# Bulk plasmon dispersion in Bloch hydrodynamics

Bloch hydrodynamics describes an electron gas by a density and a velocity field, without orbitals. With the Thomas–Fermi pressure, its longitudinal density waves of wave number $q$ and angular frequency $\omega$ obey

$$\omega^2=\omega_p^2+\beta^2q^2,\qquad \beta^2=\tfrac13v_F^2,$$

where $\omega_p$ is the plasma frequency and $v_F$ the Fermi velocity. The same $\beta$ reproduces static Thomas–Fermi screening, while $\beta^2$ is $5/9$ of the coefficient $\tfrac35v_F^2$ given by the random-phase approximation (RPA).

## 1. Premises and conventions

We use SI units. The electron has mass $m$ and charge $-e$, with $e>0$.

- **A1, jellium.** Nonrelativistic, spin-unpolarised electrons at zero temperature move in an infinite, rigid, uniform background of charge density $+en_0$. Their equilibrium number density is $n_0$.
- **A2, ideal potential flow.** The state of the electrons is specified by the density $n(\mathbf r,t)$ and a velocity field $\mathbf u=\nabla S/m$, where $S(\mathbf r,t)$ is a scalar. There is no friction.
- **A3, local internal energy.** In the frame moving with the fluid, each volume element has the ground-state kinetic energy of a uniform noninteracting Fermi gas at the local density. The energy contains no gradient, exchange or correlation terms.
- **A4, electrostatic mean field.** The electrons interact through the instantaneous electrostatic potential $\phi$ of their own mean charge density and that of the background.
- **A5, small amplitude.** Departures from equilibrium are kept to first order.

An external probe gives each electron the potential energy $U_{\rm ext}(\mathbf r,t)$. Perturbations vary as $e^{i(qz-\omega t)}$ with $q>0$, and a field and its amplitude share one symbol. Response functions are retarded, so at a pole $\omega$ stands for $\omega+i0^+$. The symbols $k_F$, $E_F$ and $v_F$ without an argument refer to the density $n_0$.

## 2. The Thomas–Fermi equation of state

By A3, the electrons of a volume element fill a sphere of radius $k_F(n)$ in wave-vector space, with two spin states per wave vector. Counting the states gives

$$n=2\int_{k<k_F(n)}\frac{d^3k}{(2\pi)^3}=\frac{k_F(n)^3}{3\pi^2}.$$

The Fermi energy and the Fermi velocity are therefore

$$E_F(n)=\frac{\hbar^2}{2m}(3\pi^2n)^{2/3},\qquad v_F(n)=\frac{\hbar k_F(n)}{m}. \tag{1}$$

Summing the single-particle energies $E_k=\hbar^2k^2/2m$ over the same sphere gives the internal energy per volume,

$$\tau(n)=\frac{1}{\pi^2}\int_0^{k_F(n)}\frac{\hbar^2k^2}{2m}\,k^2\,dk=\tfrac35\,nE_F(n). \tag{2}$$

Since $\tau\propto n^{5/3}$, its derivative is $\tau'(n)=\tfrac53\tau/n=E_F(n)$. A fixed number $N$ of electrons in a volume $\mathcal V$ has the energy $\mathcal V\,\tau(N/\mathcal V)$. The pressure is minus the derivative of this energy with respect to $\mathcal V$:

$$P(n)=n\tau'(n)-\tau(n)=\tfrac25\,nE_F(n). \tag{3}$$

Differentiating once more,

$$\frac{dP}{dn}=n\tau''(n)=\tfrac23E_F(n). \tag{4}$$

## 3. Equations of motion from the action

Premises A1 to A4 are expressed by the action $\int dt\,d^3r\,\mathcal L$ with the Lagrangian density

$$\mathcal L=-n\,\partial_tS-\frac{n\,|\nabla S|^2}{2m}-\tau(n)-nU_{\rm ext}+e(n-n_0)\phi+\frac{\varepsilon_0}{2}|\nabla\phi|^2 .$$

The first term makes $n$ and $S$ conjugate variables. The next three subtract the flow energy, the internal energy and the energy in the probe. The last two form the electrostatic Lagrangian of the charge density $-e(n-n_0)$.

We require the action to be stationary under independent variations of $S$, $\phi$ and $n$. The variations vanish outside a bounded region of space and time, so integration by parts leaves no boundary terms.

**Varying $S$.** The change of $\mathcal L$ is $-n\,\partial_t\delta S-n\mathbf u\cdot\nabla\delta S$. Moving the derivatives off $\delta S$ and setting its coefficient to zero gives the continuity equation,

$$\partial_tn+\nabla\cdot(n\mathbf u)=0. \tag{5}$$

**Varying $\phi$.** The change is $e(n-n_0)\,\delta\phi+\varepsilon_0\nabla\phi\cdot\nabla\delta\phi$. One integration by parts gives the Poisson equation,

$$\nabla^2\phi=\frac{e}{\varepsilon_0}(n-n_0). \tag{6}$$

**Varying $n$.** No derivative of $n$ occurs in $\mathcal L$, so the condition is $\partial\mathcal L/\partial n=0$. This is the Bernoulli equation,

$$\partial_tS+\tfrac12mu^2+\tau'(n)+U_{\rm tot}=0,\qquad U_{\rm tot}=U_{\rm ext}-e\phi. \tag{7}$$

Now take the gradient of (7). The flow has no curl, so $\nabla(u^2/2)=(\mathbf u\cdot\nabla)\mathbf u$. By (4), $\nabla\tau'(n)=\tau''(n)\nabla n=\nabla P/n$. The result is the Euler equation,

$$m\left[\partial_t\mathbf u+(\mathbf u\cdot\nabla)\mathbf u\right]=-\frac{\nabla P}{n}-\nabla U_{\rm tot}. \tag{8}$$

Without a probe, $n=n_0$, $\phi=0$ and $S=-E_Ft$ solve (5) to (7). This state has $\mathbf u=0$ and is the equilibrium about which we expand.

## 4. Linearisation and the dispersion relation

Write $n=n_0+n_1$, and treat $n_1$, $\mathbf u$, $\phi$ and $U_{\rm ext}$ as first-order quantities. By A5 we drop the products $n_1\mathbf u$ and $(\mathbf u\cdot\nabla)\mathbf u$. The pressure changes by

$$\delta P=m\beta^2n_1,\qquad \beta^2\equiv\frac1m\left.\frac{dP}{dn}\right|_{n_0}.$$

Inserting (4) and $E_F=\tfrac12mv_F^2$ gives

$$\beta^2=\frac{2E_F}{3m}=\frac{v_F^2}{3}. \tag{9}$$

The pressure gradient is already of first order, so the factor $1/n$ in (8) becomes $1/n_0$. Equations (5), (8) and (6) then read

$$\partial_tn_1+n_0\nabla\cdot\mathbf u=0, \tag{10}$$

$$m\,\partial_t\mathbf u=-\frac{m\beta^2}{n_0}\nabla n_1+e\nabla\phi-\nabla U_{\rm ext}, \tag{11}$$

$$\nabla^2\phi=\frac{e\,n_1}{\varepsilon_0}. \tag{12}$$

To eliminate the velocity, differentiate (10) with respect to time and insert the divergence of (11):

$$\partial_t^2n_1=\beta^2\nabla^2n_1-\frac{n_0e}{m}\nabla^2\phi+\frac{n_0}{m}\nabla^2U_{\rm ext}. \tag{13}$$

Equation (12) turns the term in $\phi$ into $-\omega_p^2n_1$, where

$$\omega_p^2=\frac{n_0e^2}{\varepsilon_0m}. \tag{14}$$

The density thus obeys a closed wave equation,

$$\left(\partial_t^2-\beta^2\nabla^2+\omega_p^2\right)n_1=\frac{n_0}{m}\nabla^2U_{\rm ext}.$$

For a plane wave, $\partial_t^2\to-\omega^2$ and $\nabla^2\to-q^2$, so

$$n_1=\frac{n_0q^2/m}{\omega^2-\omega_p^2-\beta^2q^2}\,U_{\rm ext}. \tag{15}$$

A free oscillation has $n_1\neq0$ with $U_{\rm ext}=0$, which requires the denominator to vanish. This gives the hydrodynamic bulk plasmon frequency $\omega_{\rm h}$:

$$\boxed{\;\omega_{\rm h}^2(q)=\omega_p^2+\tfrac13v_F^2q^2\;} \tag{16}$$

The two terms come from the two restoring forces in (11). The electrostatic term is independent of $q$, because the Laplacian in (13) is the same operator that appears in the Poisson equation. The pressure term alone would give $\omega=\beta q$, so $\beta$ is the sound speed of an uncharged fluid with the equation of state (3).

## 5. Dielectric function and static screening

For a plane wave, (12) gives $\phi=-en_1/(\varepsilon_0q^2)$. The total potential energy is therefore

$$U_{\rm tot}=U_{\rm ext}+V_qn_1,\qquad V_q=\frac{e^2}{\varepsilon_0q^2}.$$

Define the response $\chi_0$ to the total potential by $n_1=\chi_0U_{\rm tot}$, and the dielectric function by $U_{\rm tot}=U_{\rm ext}/\varepsilon$. These definitions imply

$$\varepsilon(q,\omega)=1-V_q\,\chi_0(q,\omega). \tag{17}$$

The last two terms of (13) add up to $(n_0/m)\nabla^2U_{\rm tot}$. Using $V_qn_0q^2/m=\omega_p^2$, we obtain the hydrodynamic response and dielectric function,

$$\chi_0^{\rm h}=\frac{n_0q^2/m}{\omega^2-\beta^2q^2},\qquad \varepsilon_{\rm h}=1-\frac{\omega_p^2}{\omega^2-\beta^2q^2}. \tag{18}$$

The zero of $\varepsilon_{\rm h}$ is the plasmon (16). At $\omega=0$ the response becomes

$$\chi_0^{\rm h}(q,0)=-\frac{n_0}{m\beta^2}=-N_F,\qquad N_F=\frac{3n_0}{2E_F}.$$

By (1), $N_F$ equals $dn/dE_F$ at $n_0$, the density of states per volume at the Fermi energy for both spins. The static dielectric function is

$$\varepsilon_{\rm h}(q,0)=1+\frac{k_s^2}{q^2},\qquad k_s^2=\frac{\omega_p^2}{\beta^2}=\frac{e^2N_F}{\varepsilon_0}. \tag{19}$$

Static Thomas–Fermi theory is defined by the condition that $E_F(n)+U_{\rm tot}$ is uniform. Linearising this condition gives $n_1=-N_FU_{\rm tot}$, the same response. Hence $k_s$ is the Thomas–Fermi screening wave number.

For a fixed point charge $Q$, the Fourier transform of the probe is $-eQ/(\varepsilon_0q^2)$. Dividing by (19) gives $-eQ/[\varepsilon_0(q^2+k_s^2)]$. In linear response the potential energy at a distance $r$ is therefore

$$U_{\rm tot}(r)=-\frac{eQ}{4\pi\varepsilon_0r}\,e^{-k_sr},$$

with the screening length $1/k_s$.

## 6. The RPA coefficient

The RPA keeps A1, A4 and A5. It replaces A2 and A3 by the premise that the electrons respond to $U_{\rm tot}$ as independent quantum particles. First-order perturbation theory then gives the Lindhard function,

$$\chi_0^{\rm L}=2\int\frac{d^3k}{(2\pi)^3}\,\frac{f_{\mathbf k}-f_{\mathbf k+\mathbf q}}{\hbar\omega+E_{\mathbf k}-E_{\mathbf k+\mathbf q}}, \tag{20}$$

where the occupation $f_{\mathbf k}$ is 1 inside the Fermi sphere and 0 outside.

**Static limit.** At $\omega=0$ and $q\to0$ the integrand tends to $\partial f/\partial E=-\delta(E-E_F)$. Thus $\chi_0^{\rm L}\to-N_F$, and the RPA agrees with (19) in this limit.

**Plasmon limit.** Write $v_z=\hbar k_z/m$ and define the transition frequency

$$\Delta=\frac{E_{\mathbf k+\mathbf q}-E_{\mathbf k}}{\hbar}=qv_z+\omega_q,\qquad \omega_q=\frac{\hbar q^2}{2m}.$$

In the term of (20) containing $f_{\mathbf k+\mathbf q}$, substitute $\mathbf k\to-\mathbf k-\mathbf q$. This turns the occupation into $f_{\mathbf k}$ and exchanges the two energies, so

$$\chi_0^{\rm L}=\frac{n_0}{\hbar}\left\langle\frac1{\omega-\Delta}-\frac1{\omega+\Delta}\right\rangle=\frac{2n_0}{\hbar}\left\langle\frac{\Delta}{\omega^2-\Delta^2}\right\rangle. \tag{21}$$

The brackets denote the average over the filled Fermi sphere. Its slice at $v_z=xv_F$ has an area proportional to $1-x^2$, so for a function $g$

$$\langle g(v_z)\rangle=\frac34\int_{-1}^{1}(1-x^2)\,g(xv_F)\,dx. \tag{22}$$

Odd powers of $v_z$ average to zero, and $\langle v_z^2\rangle=v_F^2/5$. It follows that

$$\langle\Delta\rangle=\omega_q,\qquad \langle\Delta^3\rangle=\tfrac35v_F^2q^2\,\omega_q+\omega_q^3 .$$

The largest value of $|\Delta|$ is $\omega_+=qv_F+\omega_q$, the upper edge of the particle–hole continuum. For $\omega>\omega_+$ the geometric series of (21) converges:

$$\chi_0^{\rm L}=\frac{2n_0}{\hbar}\sum_{j=0}^{\infty}\frac{\langle\Delta^{2j+1}\rangle}{\omega^{2j+2}}. \tag{23}$$

By the binomial theorem, each moment $\langle\Delta^{2j+1}\rangle$ is a sum of positive terms, the lowest of order $q^{2j+2}$. Inserting the first two moments into (17), with $2n_0\omega_q/\hbar=n_0q^2/m$, gives at fixed $\omega$

$$\varepsilon_{\rm RPA}=1-\frac{\omega_p^2}{\omega^2}\left[1+\frac35\,\frac{v_F^2q^2}{\omega^2}+O(q^4)\right].$$

At its zero $\omega^2=\omega_p^2+O(q^2)$. Replacing $\omega^2$ by $\omega_p^2$ inside the bracket therefore changes the bracket at order $q^4$, and

$$\omega_{\rm RPA}^2(q)=\omega_p^2+\tfrac35v_F^2q^2+O(q^4). \tag{24}$$

Equations (16) and (24) start at the same frequency, and their dispersion coefficients have the ratio

$$\lim_{q\to0}\frac{\omega_{\rm h}^2-\omega_p^2}{\omega_{\rm RPA}^2-\omega_p^2}=\frac{1/3}{3/5}=\frac59. \tag{25}$$

**Finite wave number.** Introduce $y=q/k_F$, $\Omega=\hbar\omega/E_F$ and $\Omega_p=\hbar\omega_p/E_F$, so that $\hbar\Delta/E_F=2yx+y^2$. With (22), each of the two fractions in (21) leads to an integral of the form

$$G(a)=\int_{-1}^1\frac{1-x^2}{a-x}\,dx=2a+(1-a^2)\ln\frac{a+1}{a-1},\qquad a>1,$$

the second after the substitution $x\to-x$. Since $V_qn_0/E_F=\Omega_p^2/(2y^2)$, the condition $\varepsilon_{\rm RPA}=0$ becomes

$$1=\frac{3\Omega_p^2}{16y^3}\left[G\!\left(\frac{\Omega-y^2}{2y}\right)-G\!\left(\frac{\Omega+y^2}{2y}\right)\right]. \tag{26}$$

Every term of (23) is positive and decreases with $\omega$, so (26) has at most one root above $\omega_+$.

## 7. Where the factor 5/9 comes from

To leading order in $q/k_F$, the numerator in (20) is $-\hbar qv_z\,\partial f/\partial E$ and the denominator is $\hbar(\omega-qv_z)$. The integrand times $U_{\rm tot}$ is then the change $\delta f$ of the occupation that solves the linearised collisionless Boltzmann equation,

$$(\omega-qv_z)\,\delta f=-qv_z\,\frac{\partial f}{\partial E}\,U_{\rm tot}. \tag{27}$$

Summing (27) over all states gives the continuity equation (10). Multiplying it by $mv_z$ before summing, and using $N_Fmv_F^2/3=n_0$, gives

$$\omega\,mn_0u_z=q\,\delta\Pi_{zz}+qn_0U_{\rm tot},\qquad \delta\Pi_{zz}=2\int\frac{d^3k}{(2\pi)^3}\,mv_z^2\,\delta f .$$

This is the Euler equation (11) with the change $\delta\Pi_{zz}$ of the momentum flux in place of $\delta P$. The role of $\beta^2$ is thus taken by $\delta\Pi_{zz}/(mn_1)$.

Because $-\partial f/\partial E=\delta(E-E_F)$, the solution of (27) is a displacement of the Fermi surface. At the angle $\theta$ to the $z$ axis, the surface moves in energy by

$$\delta E(\theta)=U_{\rm tot}\,\frac{s\cos\theta}{1-s\cos\theta},\qquad s=\frac{qv_F}{\omega}.$$

With an overbar for the average over directions,

$$n_1=N_F\,\overline{\delta E},\qquad \delta\Pi_{zz}=N_F\,mv_F^2\;\overline{\cos^2\theta\;\delta E}. \tag{28}$$

The averages needed are $\overline{\cos^2\theta}=1/3$ and $\overline{\cos^4\theta}=1/5$, while odd powers average to zero.

**Static probe.** At $\omega=0$ the displacement is $\delta E=-U_{\rm tot}$ in every direction. The Fermi surface stays a sphere, as A3 assumes, and (28) gives $\delta\Pi_{zz}/(mn_1)=v_F^2/3$.

**Long-wavelength plasmon.** Here $\omega\to\omega_p$ as $q\to0$, so $s\to0$ and

$$\delta E=U_{\rm tot}\left[s\cos\theta+\frac{s^2}{3}+s^2\left(\cos^2\theta-\frac13\right)+O(s^3)\right].$$

The first term shifts the sphere rigidly and carries the current. The second changes its radius and carries the density, $n_1=N_FU_{\rm tot}s^2/3$. The third averages to zero and distorts the sphere into a spheroid.

In units of $N_Fmv_F^2U_{\rm tot}s^2$, the second term contributes $1/9$ to $\delta\Pi_{zz}$ and the third contributes $1/5-1/9=4/45$. Dividing by $mn_1$ gives, as $s\to0$,

$$\frac{\delta\Pi_{zz}}{mn_1}=\underbrace{\tfrac13v_F^2}_{\text{compression}}+\underbrace{\tfrac4{15}v_F^2}_{\text{distortion}}=\tfrac35v_F^2. \tag{29}$$

Premises A2 and A3 allow the local Fermi sphere to shift and to change its radius, but they fix its shape. They retain the first term of (29) and omit the second, which is the whole difference between (16) and (24) at order $q^2$.

A different local energy $\tau(n)$ cannot match both limits. It enters the linear equations through the single number $\beta^2=n_0\tau''(n_0)/m$, which sets both the dispersion and $k_s^2=\omega_p^2/\beta^2$. Choosing $\beta^2=\tfrac35v_F^2$ reproduces (24) to order $q^2$ and lowers $k_s^2$ to $5/9$ of its Thomas–Fermi value.

**Range of validity.** Equations (16) and (19) hold for the fluid defined by A1 to A5. Equation (26) holds for independent electrons under A1, A4 and A5, with $\omega>\omega_+$. Equations (24), (25) and (29) use in addition the limit $q\to0$.

## 8. Numerical illustration: jellium at the density of sodium

We represent sodium by jellium with the given density parameter $r_s$ = 3.93 and the free-electron mass. All numbers below belong to this model. The parameter $r_s$ is the radius, in units of the Bohr radius $a_0$, of a sphere containing one electron on average:

$$n_0=\frac{3}{4\pi(r_sa_0)^3}.$$

Equations (1), (9), (14) and (19) give the following scales.

| Quantity | Value |
|---|---|
| Density $n_0$ | 2.65 × 10²⁸ m⁻³ |
| Fermi wave number $k_F$ | 9.23 nm⁻¹ |
| Fermi energy $E_F$ | 3.24 eV |
| Fermi velocity $v_F$ | 1.07 × 10⁶ m/s |
| Hydrodynamic speed $\beta$ | 6.17 × 10⁵ m/s |
| Plasmon energy $\hbar\omega_p$ | 6.05 eV |
| Screening length $1/k_s$ | 0.0671 nm |

The next table compares the hydrodynamic energy (16) with the RPA energy, first from (24) without its $O(q^4)$ remainder and then from the root of (26). The last column is $(\omega_{\rm h}^2-\omega_p^2)/(\omega_{\rm RPA}^2-\omega_p^2)$, evaluated with that root. At the largest wave number the continuum edge is $\hbar\omega_+$ = 5.06 eV. This lies below $\hbar\omega_p$, so the condition $\omega>\omega_+$ is met in every row.

| $q/k_F$ | Hydrodynamic (eV) | RPA from (24) (eV) | RPA from (26) (eV) | Ratio |
|---|---|---|---|---|
| 0.1 | 6.061 | 6.070 | 6.071 | 0.553 |
| 0.2 | 6.096 | 6.133 | 6.134 | 0.543 |
| 0.4 | 6.232 | 6.375 | 6.406 | 0.506 |
| 0.6 | 6.454 | 6.760 | 6.928 | 0.443 |

As $q$ decreases, the ratio rises towards the limit $5/9$ = 0.556 of (25). At $q$ = 5.54 nm⁻¹, the last row, the hydrodynamic plasmon lies 0.47 eV below the root of (26). Replacing $\beta^2$ by $\tfrac35v_F^2$ would reduce this difference to 0.17 eV and would lengthen the static screening length from 0.0671 nm to 0.0900 nm.

The hydrodynamic curve rises more slowly than both RPA curves from their common start at $\hbar\omega_p$ = 6.05 eV, because it omits the distortion of the Fermi surface. The figure shows the plasmon energy against $q/k_F$ at $r_s$ = 3.93, from (16), from (24) without its remainder and from the root of (26). The two RPA curves nearly coincide at small $q$ and separate as the terms of order $q^4$ and higher lift the root of (26).

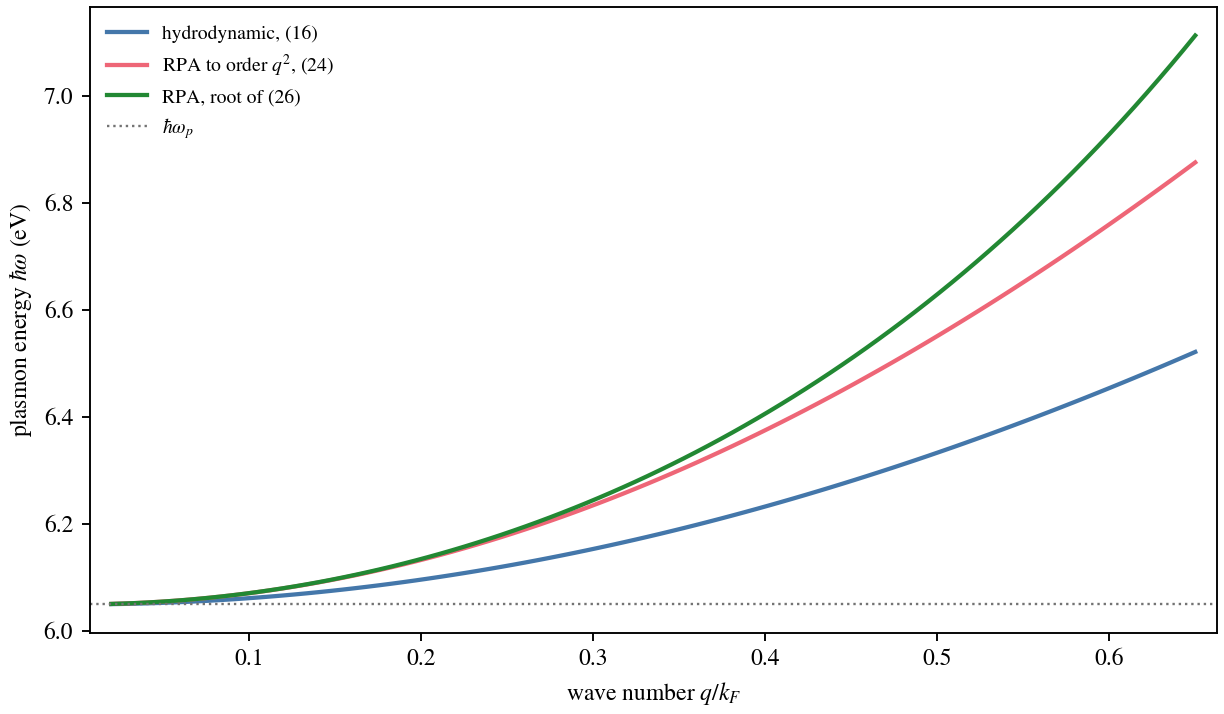

